# Polarisation contrast of two-beam EUV images and its response to changes

## Result

**Premises.** Two mutually coherent plane waves of vacuum wavelength $\lambda$ travel in the $xz$ plane at angles $+\theta$ and $-\theta$ to the wafer normal $z$. They print lines parallel to $y$. The projection optics pass directions with $\sin\theta\le\mathrm{NA}$, where NA is the numerical aperture.

The resist fills $z>0$. It is homogeneous, isotropic and nonmagnetic, with a real refractive index $n>\sin\theta$. The exposure $I$ is taken proportional to the time average of the squared electric field in the resist, and attenuation of the waves is left out of the model.

TE light has its electric field along the lines, and TM light has it in the $xz$ plane. Both beams have the same polarisation state, with a fraction $g$ of their power in TM. Unpolarised light is an incoherent mixture with $g=1/2$. The powers of the two beams stand in the ratio $r$. The contrast is

$$C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}.$$

**Statement.** The fringes have the pitch $p=\lambda/(2\sin\theta)$ and the contrast

$$C=B\,\bigl|1-2w\sin^2\varphi\bigr|,\qquad \sin\varphi=\frac{\sin\theta}{n}=\frac{\lambda}{2np}. \tag{1}$$

Here $\varphi$ is the beam angle in the resist. The balance factor $B$ and the TM share $w$ of the mean exposure are

$$B=\frac{2\sqrt r}{1+r},\qquad w=\frac{g}{g+(1-g)\cos^2(\varphi-\theta)}. \tag{2}$$

For equal beams and $n=1$ these formulas reduce to

$$C_{\mathrm{TE}}=1,\qquad C_{\mathrm{TM}}=|\cos2\theta|,\qquad C_{\mathrm{unpol}}=\cos^2\theta=1-\left(\frac{\lambda}{2p}\right)^2. \tag{3}$$

At the finest pitch, $p=\lambda/(2\,\mathrm{NA})$, both beams lie at the aperture edge, and

$$C_{\mathrm{unpol}}=1-\mathrm{NA}^2. \tag{4}$$

**Reference case.** A scanner with NA = 0.55 and $\lambda$ = 13.5 nm prints its finest pitch, $p_0$ = 12.27 nm, with equal unpolarised beams. The resist index is assumed to be 1. The beam angle is $\theta_0$ = 33.4°, the TM contrast is 0.3950, and the unpolarised contrast is $C_0$ = 0.6975. The loss relative to TE light is $L_0=1-C_0$ = 0.3025.

**Question.** One condition of the reference case is changed at a time. In which direction does the contrast move, and by how much?

**Answer.** The table gives the change $\Delta C=C-C_0$, first as estimated by reasoning and then as calculated from (1) and (2). All changed values are assumed parameters of the model.

| Case | Change | Estimated $\Delta C$ | Calculated $\Delta C$ | New $C$ |
|---|---|---|---|---|
| 1 | Pitch widened to 14 nm | +0.0851 | +0.0700 | 0.7675 |
| 2a | NA raised to 0.75, pitch kept | 0 | 0 | 0.6975 |
| 2b | NA raised to 0.75, finest pitch | -0.2200 | -0.2600 | 0.4375 |
| 3 | Wavelength halved, pitch kept | +0.2269 | +0.2269 | 0.9244 |
| 4 | TM fraction lowered to 0.1 | +0.2420 | +0.2420 | 0.9395 |
| 5 | Resist index lowered to 0.97 | -0.0181 | -0.0191 | 0.6784 |
| 6 | Beam power ratio set to 0.5 | -0.0419 | -0.0399 | 0.6576 |

A seventh change, removal of the TM light by an ideal filter, raises the contrast to 1 at the cost of half the photons. In the counting model of case 7 it multiplies the photon noise of the line edge by 0.986.

## Proof

### Interference in the resist

Take the time dependence $e^{-i\omega t}$ and write $k_0=2\pi/\lambda$. The wave vector along the surface is conserved on entry into the resist, which gives Snell's law, $n\sin\varphi=\sin\theta$. The two transmitted wave vectors are

$$\mathbf k_\pm=nk_0\,(\pm\sin\varphi,\;0,\;\cos\varphi).$$

Their $x$ components differ by $K=2k_0\sin\theta$, so the pitch is $p=2\pi/K=\lambda/(2\sin\theta)$, independent of $n$. Their $z$ components are equal and contribute a common phase factor, which drops out of the exposure.

Each field is perpendicular to its wave vector. The unit polarisation vectors are

$$\mathbf e^{\mathrm{TE}}_\pm=(0,\,1,\,0),\qquad \mathbf e^{\mathrm{TM}}_\pm=(\cos\varphi,\;0,\;\mp\sin\varphi),$$

with the signs chosen so that the two TM vectors coincide at normal incidence. The premise of equal polarisation states refers to these vectors. With the origin of $x$ placed where the beams are in phase, either polarisation gives

$$\left|\mathbf e_+e^{iKx/2}+\sqrt r\,\mathbf e_-e^{-iKx/2}\right|^2=(1+r)\left[1+B\,(\mathbf e_+\cdot\mathbf e_-)\cos Kx\right].$$

The scalar product is 1 for TE and $\cos^2\varphi-\sin^2\varphi=\cos2\varphi$ for TM.

The TE field lies along $y$ and the TM field has no $y$ component, so the two exposures add without a cross term. With weights $1-w$ and $w$, and with $1-w+w\cos2\varphi=1-2w\sin^2\varphi$, the sum is

$$\frac{I(x)}{\bar I}=1+B\left(1-2w\sin^2\varphi\right)\cos Kx, \tag{5}$$

where $\bar I$ is the mean over a period. The extremes lie at $\cos Kx=\pm1$, which proves (1).

### The weight of the TM light

Continuity of the tangential electric and magnetic fields at the resist surface gives the Fresnel coefficients for the transmitted electric field,

$$t_{\mathrm{TE}}=\frac{2\cos\theta}{\cos\theta+n\cos\varphi},\qquad t_{\mathrm{TM}}=\frac{2\cos\theta}{n\cos\theta+\cos\varphi}.$$

They are the same for both beams, so $r$ is unchanged on entry. Substituting $n=\sin\theta/\sin\varphi$ gives

$$\frac{t_{\mathrm{TM}}}{t_{\mathrm{TE}}}=\frac{\sin(\theta+\varphi)}{\sin\theta\cos\theta+\sin\varphi\cos\varphi}=\frac{1}{\cos(\varphi-\theta)}.$$

The mean TM and TE exposures are in the ratio $g\,t_{\mathrm{TM}}^2$ to $(1-g)\,t_{\mathrm{TE}}^2$, which proves (2). For $n=1$ one has $\varphi=\theta$ and $w=g$. Setting $r=1$ and $g=0$, $1$ and $1/2$ in turn then yields (3), and $\sin\theta=\mathrm{NA}$ yields (4).

### A rule for reasoning

For equal beams the TM field has the components

$$E_x\propto2\cos\varphi\,\cos\frac{Kx}{2},\qquad E_z\propto-2i\sin\varphi\,\sin\frac{Kx}{2}.$$

The $x$ component forms fringes in register with the TE fringes. The $z$ component forms fringes displaced by half a pitch, with their maxima in the dark lines. It carries the share

$$\eta=w\sin^2\varphi$$

of the mean exposure. Hence

$$\frac{I}{\bar I}=(1-\eta)(1+\cos Kx)+\eta\,(1-\cos Kx),$$

and for $\eta\le1/2$ the contrast loss is

$$L=1-C=2\eta. \tag{6}$$

The share $\eta$ counts twice, because it is withdrawn from the wanted fringe and added to the opposite one. A change that puts more of the field along the wafer normal therefore lowers the contrast in this range. In the reference case $\eta$ = 0.151.

## The changes in turn

### 1. A wider pitch

*Reasoning.* The illumination is re-aimed so that the beams stay symmetric. A wider pitch needs a smaller beam angle, so less of the TM field points along $z$ and the contrast rises. By (3) the loss scales as $p^{-2}$. To first order,

$$\Delta C\approx2L_0\,\frac{\Delta p}{p_0}.$$

A pitch of 14 nm is 14.1 % wider than $p_0$, which predicts a gain of 0.0851.

*Calculation.* The beam angle falls to 28.8°, and (3) gives $C$ = 0.7675, a gain of 0.0700. The gain is smaller than the estimate because $p^{-2}$ is convex and lies above its tangent.

### 2. A larger aperture

*Reasoning.* The aperture limits the beam angle but does not appear in (1). If the pitch and the symmetric beams are kept, the contrast stays at $C_0$ (case 2a). If the beams move out to the new aperture edge (case 2b), $\eta$ grows and the contrast falls. Differentiating (4) gives

$$\Delta C\approx-2\,\mathrm{NA}\;\Delta\mathrm{NA},$$

which is -0.2200 for the step from 0.55 to 0.75.

*Calculation.* The finest pitch becomes 9 nm, and (4) gives $C$ = 0.4375. The change of -0.2600 differs from the estimate by the quadratic term $-(\Delta\mathrm{NA})^2$.

The signed TM modulation, $\cos2\theta=1-2\,\mathrm{NA}^2$, passes through zero at $\mathrm{NA}=1/\sqrt2$, where the two TM fields are perpendicular. At NA = 0.75 it is -0.125, so the TM fringes are reversed and subtract from the TE fringes. The unpolarised contrast is the mean of the signed modulations, $(1+\cos2\theta)/2$, and therefore drops below $1/2$.

The signed modulation $1-2g\sin^2\theta$, whose magnitude is the contrast, is plotted against $\sin\theta$ for equal beams and $n=1$, with TE light, TM light, unpolarised light and the partly polarised light of case 4 ($g$ = 0.1). The unpolarised curve runs midway between the TE and TM curves and passes $1/2$ where the TM fringes reverse. This happens between the reference case at $\sin\theta$ = 0.55 and case 2b at 0.75, a step over which the unpolarised contrast falls from 0.6975 to 0.4375.

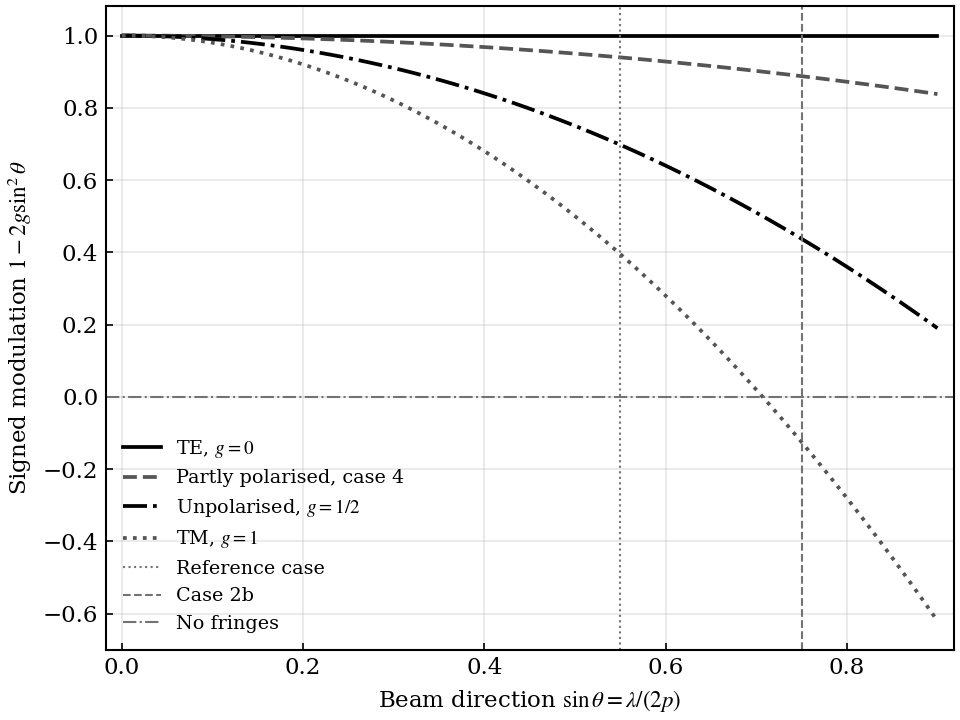

### 3. A shorter wavelength

*Reasoning.* At fixed pitch and with $n$ held at 1, $\sin\theta$ is proportional to $\lambda$. Halving the wavelength halves the $z$ component of each TM field and quarters $\eta$. Three quarters of the loss are recovered, so $\Delta C=3L_0/4$ = 0.2269.

*Calculation.* The beams move inside the aperture, to $\sin\theta$ = 0.275, and (3) gives $C$ = 0.9244, as predicted. If the pitch is halved together with the wavelength, the beams return to the aperture edge and the contrast returns to $C_0$.

### 4. Partly polarised light

*Reasoning.* At fixed angle and $n=1$, $\eta$ is proportional to the TM fraction. Moving power from TM to TE therefore raises the contrast linearly:

$$\Delta C=-2\,\mathrm{NA}^2\,\Delta g.$$

Lowering $g$ from $1/2$ to 0.1 predicts a gain of 0.2420.

*Calculation.* Equation (1) with $w=g$ gives $C$ = 0.9395, in agreement with the linear rule. Exchanging the TE and TM fractions, so that $g$ = 0.90, gives $C$ = 0.4555. This lies as far below $C_0$ as the first value lies above it.

### 5. A resist index below 1

*Reasoning.* With $n<1$ the beams are refracted away from the normal. The pitch is unchanged, but $\varphi$ exceeds $\theta$ and the contrast falls. The weight $w$ has no first-order response, because $\cos^2(\varphi-\theta)$ is stationary at $\varphi=\theta$. To first order the loss therefore scales as $n^{-2}$, and

$$\Delta C\approx2L_0\,\Delta n.$$

For $n$ = 0.97 this predicts -0.0181.

*Calculation.* The angle in the resist is $\varphi$ = 34.54°, compared with $\theta_0$ = 33.37° in vacuum. Equation (2) gives $w$ = 0.50011, and (1) gives $C$ = 0.6784, a change of -0.0191. Keeping $w=1/2$ would give $C=1-\mathrm{NA}^2/n^2$. The unequal transmission of the two polarisations lowers the contrast by a further 6.8 × 10⁻⁵, less than a hundredth of the whole change.

### 6. Unequal beams

*Reasoning.* A weaker beam cannot cancel a stronger one, so the dark lines fill in whichever beam is the stronger. The balance factor can be written

$$B=\frac{1}{\cosh\left(\tfrac12\ln r\right)},$$

which is even in $\ln r$ and has its maximum at $r=1$. The response is thus negative and of second order:

$$\Delta C\approx-\frac{C_0}{8}\,(\ln r)^2.$$

For $r$ = 0.5 this predicts -0.0419.

*Calculation.* Equation (2) gives $B$ = 0.9428, so $C=BC_0$ = 0.6576, a change of -0.0399. The same factor multiplies the TE contrast. The ratio of unpolarised to TE contrast therefore remains $1-\mathrm{NA}^2$.

### 7. A filter that removes the TM light

*Reasoning.* An ideal filter passes all TE light and no TM light. At fixed source power and exposure time it halves the number of photons, which raises their relative Poisson noise by $\sqrt2$. It also steepens the normalised image by $1/C_0$. The edge noise should therefore change by the factor $\sqrt2\,C_0$, and fall if $C_0<1/\sqrt2$.

*Calculation.* Let the absorbed photons follow Poisson statistics, with a mean number per unit wafer area of $\rho\,(1+C\cos Kx)$. Count them in a window centred on $x$, of width $a<p$ across the lines and length $\ell$ along them. Integration over the window gives the mean count

$$N(x)=\rho\ell\left[a+\frac{Cp}{\pi}\sin\frac{\pi a}{p}\,\cos Kx\right].$$

For equal lines and spaces the edge lies at $x=p/4$. There the count has the mean $\rho\ell a$, the standard deviation $\sqrt{\rho\ell a}$ and the mean slope $dN/dx=-2\rho\ell C\sin(\pi a/p)$. Define the edge noise $\sigma$ as this standard deviation divided by the magnitude of the slope:

$$\sigma=\frac{1}{2C\sin(\pi a/p)}\sqrt{\frac{a}{\rho\ell}}. \tag{7}$$

At fixed pitch and window, $\sigma$ is proportional to $1/(C\sqrt\rho)$. In the reference case unpolarised light thus needs $1/C_0^2$ = 2.06 times the absorbed dose of TE light to reach the same edge noise.

The filter replaces $\rho$ by $\rho/2$ and the contrast by 1, so (7) gives

$$\frac{\sigma_{\mathrm{filtered}}}{\sigma_{\mathrm{unpol}}}=\sqrt2\,\cos^2\theta.$$

This ratio equals 1 at $\sin\theta=\sqrt{1-1/\sqrt2}$ = 0.541. The reference case lies just beyond that value, and the filter lowers its edge noise by 1.4 %. At the wider pitch of case 1 the filter raises the edge noise by 8.5 %, and at the aperture edge of case 2b it lowers the edge noise by 38.1 %.